SiCl₄ ORDER AND THE SIZE OF A CRITICAL SILICON NUCLEUS

Silicon forms on an inert substrate from a gas of SiCl₄, H₂ and HCl:

SiCl₄ + 2 H₂ → Si(solid) + 4 HCl.

The aim is to find how the work of forming the critical nucleus responds when one partial pressure is changed. The result to be derived is

∂(ΔG*/kT)/∂ln p_i = −(n* ν_i + a_i*), at fixed T and fixed other pressures.

Here ν_i is the number of molecules of gas i consumed per solid unit formed, counted negative for products. The critical nucleus holds n* solid units, and a_i* is its excess adsorption of gas i relative to the bare substrate. At each stop, cover the lines below it and answer first.

1. PREMISES AND CONVENTIONS

P1. A fixed volume V contains a patch of substrate and the gas above it. It exchanges matter with a reservoir at temperature T. The substrate's own atoms stay in place and are left out of all counts.

P2. The gas is an ideal mixture of SiCl₄ (i = 1), H₂ (i = 2) and HCl (i = 3), so that

μ_i = μ_i°(T) + kT ln(p_i/p°).

Here k is Boltzmann's constant, μ_i is the chemical potential per molecule and p° is a fixed reference pressure.

P3. Each configuration is given a label n. Label 0 means a bare substrate with its usual adsorbed species. Label n means one silicon nucleus with n solid atoms at a chosen spot, and no other nucleus. Silicon in adsorbed species is not counted in n. The labelling rule does not depend on the pressures.

P4. For a given n, everything else (adsorbed species, nucleus shape, surrounding gas) is in equilibrium with the reservoir.

P5. The work of formation, as a function of n, has a smooth interior maximum at n*, with a negative second derivative there.

The symbol ΔG denotes the reversible work of forming a nucleus at fixed T, V and chemical potentials. It is therefore a difference of grand potentials.

2. COUNTING ATOMS IN GAS MOLECULES

The nucleus contains silicon atoms, whereas the pressures belong to molecules. The counts must be translated.

STOP AND PREDICT. An adsorbed chlorine atom sits on the nucleus. How many molecules of SiCl₄, H₂ and HCl must the reservoir supply, net, to put it there?

Let N₁, N₂, N₃ be the net numbers of molecules supplied. Conservation of atoms gives

N_Si = N₁,
N_Cl = 4N₁ + N₃,
N_H = 2N₂ + N₃.

Solving from the top down:

N₁ = N_Si,
N₃ = N_Cl − 4N_Si,
N₂ = (N_H − N_Cl + 4N_Si)/2.

The solution is unique, so any collection of Si, Cl and H atoms has one definite content of gas molecules. Negative entries mean molecules returned to the reservoir. In the order (SiCl₄, H₂, HCl):

one solid Si atom: (1, 2, −4)
one adsorbed Cl atom: (0, −1/2, 1)
one adsorbed H atom: (0, 1/2, 0)
one adsorbed SiCl₂ group: (1, 1, −2)

The first line reproduces the reaction coefficients: ν₁ = 1, ν₂ = 2, ν₃ = −4. The second line answers the question. The chlorine atom arrives as one HCl, and half an H₂ goes back. No SiCl₄ is charged for it.

The same translation works for chemical potentials. Define potentials of the elements by

μ₁ = μ_Si + 4μ_Cl,
μ₂ = 2μ_H,
μ₃ = μ_H + μ_Cl.

Inserting the solved N_i and collecting terms gives

μ₁N₁ + μ₂N₂ + μ₃N₃ = μ_Si N_Si + μ_Cl N_Cl + μ_H N_H.

The statistical weight of a state in an open system may thus be written with gas molecules instead of elements.

3. THE WORK OF FORMING A NUCLEUS OF GIVEN SIZE

Collect all states with label n in a restricted grand partition function:

Ξ_n = Σ exp[(Σ_i μ_i N_i − E)/kT],

where the outer sum runs over the states of class n, and E is the energy of a state. The grand potential of the class is −kT ln Ξ_n. Hence

ΔG(n) = −kT ln Ξ_n + kT ln Ξ₀.

STOP AND PREDICT. Hold n fixed and raise μ_i a little. Which average quantity appears as the derivative of ln Ξ_n?

Each term of the sum depends on μ_i through the factor exp(μ_i N_i/kT). Differentiation brings down N_i/kT:

∂ln Ξ_n/∂μ_i = (1/Ξ_n) Σ (N_i/kT) exp[(Σ_j μ_j N_j − E)/kT] = ⟨N_i⟩_n/kT.

The brackets denote the mean over class n. The labelling rule does not depend on the pressures, so no states enter or leave the class during this step. Applying the same formula to class 0 and subtracting gives

∂ΔG(n)/∂μ_i = −(⟨N_i⟩_n − ⟨N_i⟩₀), at fixed n, T and other μ_j.

The derivative is minus the number of molecules that the reservoir must supply, net, when a nucleus of size n replaces the bare state.

4. SPLITTING THE SUPPLY INTO SOLID AND EXCESS

The n solid atoms account for n ν_i molecules of gas i. The remainder defines the excess adsorption:

a_i(n) = ⟨N_i⟩_n − ⟨N_i⟩₀ − n ν_i.

STOP AND PREDICT. Name three physical contributions to a_i(n). Which of them can be negative for an intact adsorbed molecule of gas i?

First, species adsorb on the free surface of the nucleus. Second, species that occupied the covered part of the substrate are lost. Third, the nucleus takes up a volume v_n that gas had filled. Let M_k(n) be the mean number of surface species k in class n, and let c_ik be its content of gas i from Section 2. With uniform ideal gas outside the surface layer,

a_i(n) = Σ_k c_ik [M_k(n) − M_k(0)] − p_i v_n/kT.

For an intact molecule, c_ik = 1 for its own gas. The first contribution is then positive or zero, while the loss from the covered substrate and the displaced gas contribute with a negative sign. The words "relative to the bare substrate" thus include the molecules that the nucleus displaces.

The split depends on what is called solid. Suppose that, for the same critical state, δ more silicon atoms are assigned to the solid. Then n* rises by δ and a_i* falls by ν_i δ. The sum n* ν_i + a_i* is unchanged.

With this definition the result of Section 3 becomes

∂ΔG(n)/∂μ_i = −[n ν_i + a_i(n)], at fixed n.

5. FROM FIXED SIZE TO THE CRITICAL NUCLEUS

The critical size is set by

∂ΔG(n)/∂n = 0 at n = n*.

A change of pressure moves n*. The barrier is ΔG* = ΔG(n*), evaluated at the moving maximum.

STOP AND PREDICT. Does the shift of n* add a term to the first derivative of the barrier?

The second derivative at the maximum is nonzero, so by the implicit function theorem n* is a differentiable function of μ_i. The chain rule gives

dΔG*/dμ_i = [∂ΔG/∂μ_i] + [∂ΔG/∂n] · dn*/dμ_i,

with both brackets evaluated at n*. The second bracket is zero by the definition of n*. The shift therefore adds nothing at first order, and

dΔG*/dμ_i = −(n* ν_i + a_i*), where a_i* = a_i(n*).

Treating n as continuous needs a word of justification. Let the values of ΔG at whole n be joined by a smooth rule that is linear in those values and reproduces straight lines. Differentiation with respect to μ_i then passes through the rule. The term n ν_i is a straight line in n and keeps its form, while a_i(n) is joined by the same rule. The formula of Section 4 thus holds between whole numbers as well.

6. FROM CHEMICAL POTENTIAL TO PRESSURE

STOP AND PREDICT. The last formula contains μ_i. What replaces dμ_i when one partial pressure is changed?

By P2, at fixed T,

dμ_i = kT d ln p_i.

Fixed pressures of the other gases mean fixed μ_j for them. Since T is fixed, kT may be taken inside the derivative:

∂(ΔG*/kT)/∂ln p_i = (1/kT) · kT · dΔG*/dμ_i · (1/1) · (1/kT) · kT = dΔG*/dμ_i.

The factors of kT cancel, and inserting Section 5 gives the nucleation theorem:

∂(ΔG*/kT)/∂ln p_i = −(n* ν_i + a_i*).

For the three gases it reads:

SiCl₄: slope = −(n* + a₁*)
H₂: slope = −(2n* + a₂*)
HCl: slope = 4n* − a₃*

7. WHAT THE SLOPES COUNT

Write Λ_i = n* ν_i + a_i* for the total supply of gas i to the critical nucleus. Section 2 converts these supplies back to atoms:

excess Si = Λ₁,
excess Cl = 4Λ₁ + Λ₃,
excess H = 2Λ₂ + Λ₃.

STOP AND PREDICT. Chlorine atoms terminate the nucleus. Do they enter the SiCl₄ slope directly?

They do not, because their SiCl₄ content is zero. The SiCl₄ slope counts excess silicon atoms: those in the solid, plus those in adsorbed silicon species, minus the silicon displaced from the substrate and the gas. Adsorbed chlorine enters the H₂ and HCl slopes. It can still influence the SiCl₄ slope indirectly, by changing n*.

To connect the barrier with a reaction order, write the nucleation rate as

J = Z exp(−ΔG*/kT).

Let q_i = ∂ln Z/∂ln p_i be the order of the prefactor. Taking the logarithm and differentiating gives

∂ln J/∂ln p_i = q_i + n* ν_i + a_i*.

For SiCl₄ the order is q₁ + n* + a₁*. Two corrections therefore stand between a rate order and the number of solid atoms: the prefactor order and the excess adsorption.

8. A MODEL WITH ADSORBED SiCl₂

A model in which both n* and a_i* can be written down puts the theorem to work. Its surface species are SiCl₂ groups, held at independent sites that are either empty or singly occupied. The nucleus offers m n^(2/3) sites and covers s n^(2/3) sites of the substrate. The volume v_n taken from the gas is set to zero.

Let y be the statistical weight of an occupied nucleus site relative to an empty one, and z the same weight for a substrate site. An adsorbed SiCl₂ group has the content (1, 1, −2), so both weights vary with pressure as

y, z ∝ p₁ p₂/p₃².

STOP AND PREDICT. A set of M independent sites has weight y per occupied site. What are its partition function and its mean occupation?

Summing over the number j of occupied sites, with C(M,j) ways of choosing them, gives

Σ_j C(M,j) y^j = (1 + y)^M.

The mean number occupied is y times the derivative of the logarithm of this sum:

M y/(1 + y).

The solid contributes through the saturation ratio S, defined by

ln S = (μ₁ + 2μ₂ − 4μ₃ − g)/kT,

where g is the free energy per atom of bulk solid. Hence S ∝ p₁ p₂²/p₃⁴. Let b n^(2/3) be the surface and interface work in units of kT, without adsorption. The model takes g, b, m and s to be independent of the gas pressures. Multiplying the weights of solid, surface and sites, and dividing by the weight of the covered substrate sites, gives

Ξ_n/Ξ₀ = S^n · exp(−b n^(2/3)) · (1 + y)^(m n^(2/3)) · (1 + z)^(−s n^(2/3)).

Taking −ln yields

ΔG(n)/kT = −n ln S + B n^(2/3),
B = b − m ln(1 + y) + s ln(1 + z).

STOP AND PREDICT. For ln S > 0 and B > 0, where is the maximum?

Setting the derivative with respect to n to zero gives

−ln S + (2/3) B n^(−1/3) = 0,

so that

n* = [2B/(3 ln S)]³.

The second derivative is −(2/9) B n^(−4/3), which is negative, so this is a maximum. Substitution gives

ΔG*/kT = −8B³/(27 ln²S) + 4B³/(9 ln²S) = 4B³/(27 ln²S).

The excess number of SiCl₂ groups follows from the mean occupations:

a* = n*^(2/3) [m y/(1 + y) − s z/(1 + z)].

Its content of gas molecules gives a₁* = a*, a₂* = a*, a₃* = −2a*.

Now check the theorem by differentiating the barrier directly. When ln p₁ rises, ln S has slope 1, and B has slope −m y/(1 + y) + s z/(1 + z), which equals −a*/n*^(2/3). Therefore

∂(ΔG*/kT)/∂ln p₁ = [4B²/(9 ln²S)] · [−a*/n*^(2/3)] − 8B³/(27 ln³S).

The first factor is n*^(2/3), and the last term is n*. The result is −(a* + n*), as the theorem requires.

9. NUMERICAL ILLUSTRATION: THE SiCl₄ ORDER

Take T = 1200 K and a SiCl₄ pressure of 1000 Pa, which is then raised to 1050 Pa with the H₂ and HCl pressures held fixed. The following parameters are assumed and define a model nucleus. At the lower pressure, S = 20, y = 0.5 and z = 0.2. The surface coefficient is b = 12, the site coefficients are m = 2 and s = 1, and the prefactor order in SiCl₄ is q₁ = 1.

At the lower pressure the formulas give

B = 11.4,
n* = 16.2,
a* = 3.20,
ΔG*/kT = 24.3.

The barrier is 2.51 eV. The value of n* is the maximum of the continuous curve and need not be whole.

STOP AND PREDICT. Which of these numbers add up to the SiCl₄ order of the rate?

The theorem gives the supplies

SiCl₄: Λ₁ = n* + a* = 19.4
H₂: Λ₂ = 2n* + a* = 35.6
HCl: Λ₃ = −4n* − 2a* = −71.2

The SiCl₄ order of the nucleation rate at the lower pressure is q₁ + Λ₁ = 20.4.

The element count confirms the bookkeeping. Excess Cl is 4Λ₁ + Λ₃ = 2a* = 6.40, two atoms per excess SiCl₂ group. Excess H is 2Λ₂ + Λ₃ = 0, since the model has no adsorbed hydrogen.

Now raise the pressure. S, y and z all grow by the pressure ratio r = 1.05. Recomputing B and the barrier gives ΔG*/kT = 23.3. The rate changes by the factor

J₂/J₁ = r^q₁ · exp[(ΔG₁* − ΔG₂*)/kT] = 2.65.

The order obtained from the two rates is

ln(J₂/J₁)/ln r = 19.96.

This is the mean of the local order over the interval in ln p₁. At the geometric mean of the two pressures, the formulas for n* and a* give a local order of 19.96.

To recover the size of the nucleus, subtract both corrections. The two-pressure order minus q₁ is 19.0, the excess silicon in the critical nucleus. Subtracting the excess adsorption at the geometric mean pressure, 3.19, leaves n* = 15.8 solid silicon atoms for this model.

The plot below shows the local SiCl₄ order of the rate, the excess silicon n* + a* and the solid size n* against the SiCl₄ pressure, at T = 1200 K with the H₂ and HCl pressures fixed and b = 12, m = 2, s = 1 and q₁ = 1. S, y and z grow in proportion to the pressure from their values at 1000 Pa. The order falls as the pressure rises, mainly because n* shrinks, and it stays above n* throughout by the excess adsorption and the prefactor order.

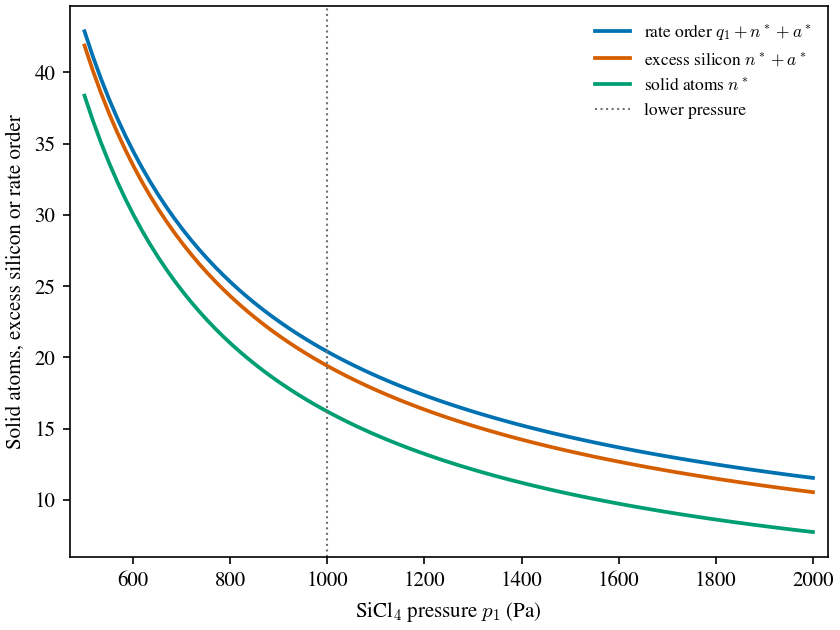

